**Vertical axis.** In this model of amorphous silicon, a dangling bond is positive, neutral or negative. $U$ is the energy needed to turn two neutral defects into one positive and one negative. Every defect has the same $U$, chosen as 200 meV for illustration, but the defect energy has a Gaussian spread $\sigma$. The Fermi level is set so that the mean charge is zero. Putting the average charge fractions into the law for identical defects gives an "apparent" $U$, and the axis shows how far it falls short. The orange points were calculated at one undisclosed temperature. Find it.

**Dashed line, lower left.** While nearly all defects are neutral, each charged fraction varies exponentially with defect energy. Averaging over the Gaussian multiplies each by $e^{\sigma^2/2(kT)^2}$, so the apparent $U$ drops by $\sigma^2/kT$. On these logarithmic axes that means slope 2 at any temperature. Only the height of the line depends on $T$.

**Leftmost orange point.** Here $\sigma=3$ meV. Read the point's height, $\Delta$, and compute $kT=(9\ \text{meV}^2)/\Delta$. Divide by $k=0.0862$ meV/K to get the temperature.

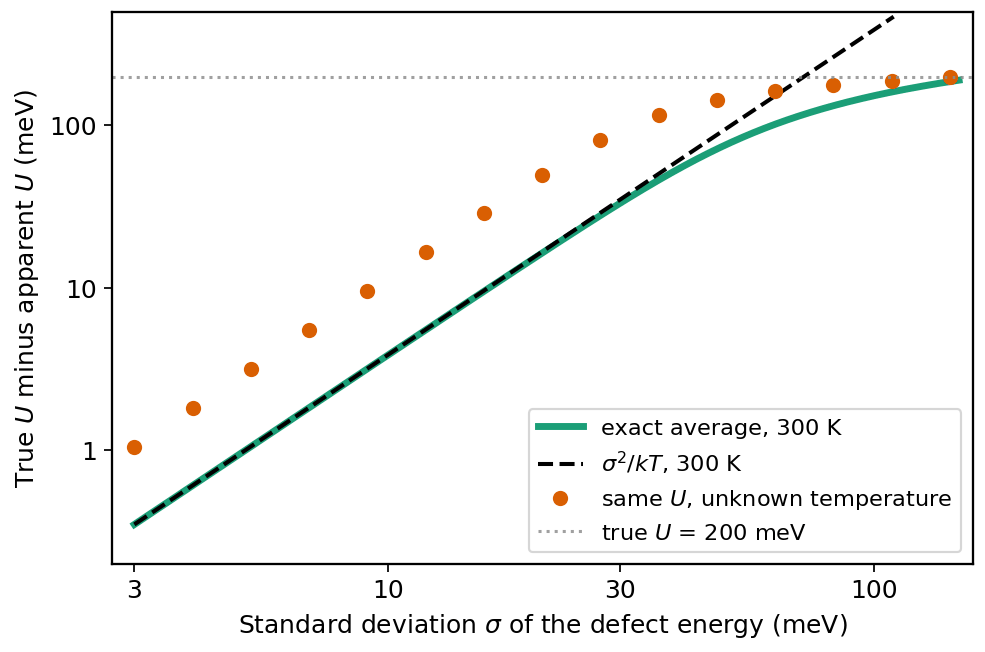

**Orange point near $\sigma=12$ meV.** Check your answer sideways. Move right from this point until you meet the teal curve, at about $\sigma=21$ meV. Equal heights on the straight parts mean equal $\sigma^2/kT$, so

$$T\approx 300\ \text{K}\times\left(\frac{12}{21}\right)^2\approx 98\ \text{K}.$$

Within reading error, both routes give 100 K.

**The two bends.** Orange bends at a smaller $\sigma$ than teal, yet both leave their straight lines as they approach a height of about 100 meV. That height is $U/2$. On the straight part, the average positive fraction comes mainly from defects whose energy lies $\sigma^2/kT$ above the mean; the negative fraction comes from their mirror images below it. Once this distance reaches $U/2$, those defects no longer need thermal excitation to be charged. Their charge fractions stop growing exponentially, and the slope-2 law fails. So $U$ sets the height of the bend, while temperature sets the $\sigma$ at which it is reached.

**Far right, at the dotted line.** The last orange point almost touches 200 meV, so the apparent $U$ is nearly zero. Identical defects with $U=0$ would be half neutral and half charged, and that is roughly the mixture here, although every defect still has $U=200$ meV. Notice too how close orange and teal have come. With so wide a spread, most charged defects owe their charge to their place in the distribution, not to heat. This end of the plot is a poor thermometer; the straight part is a good one.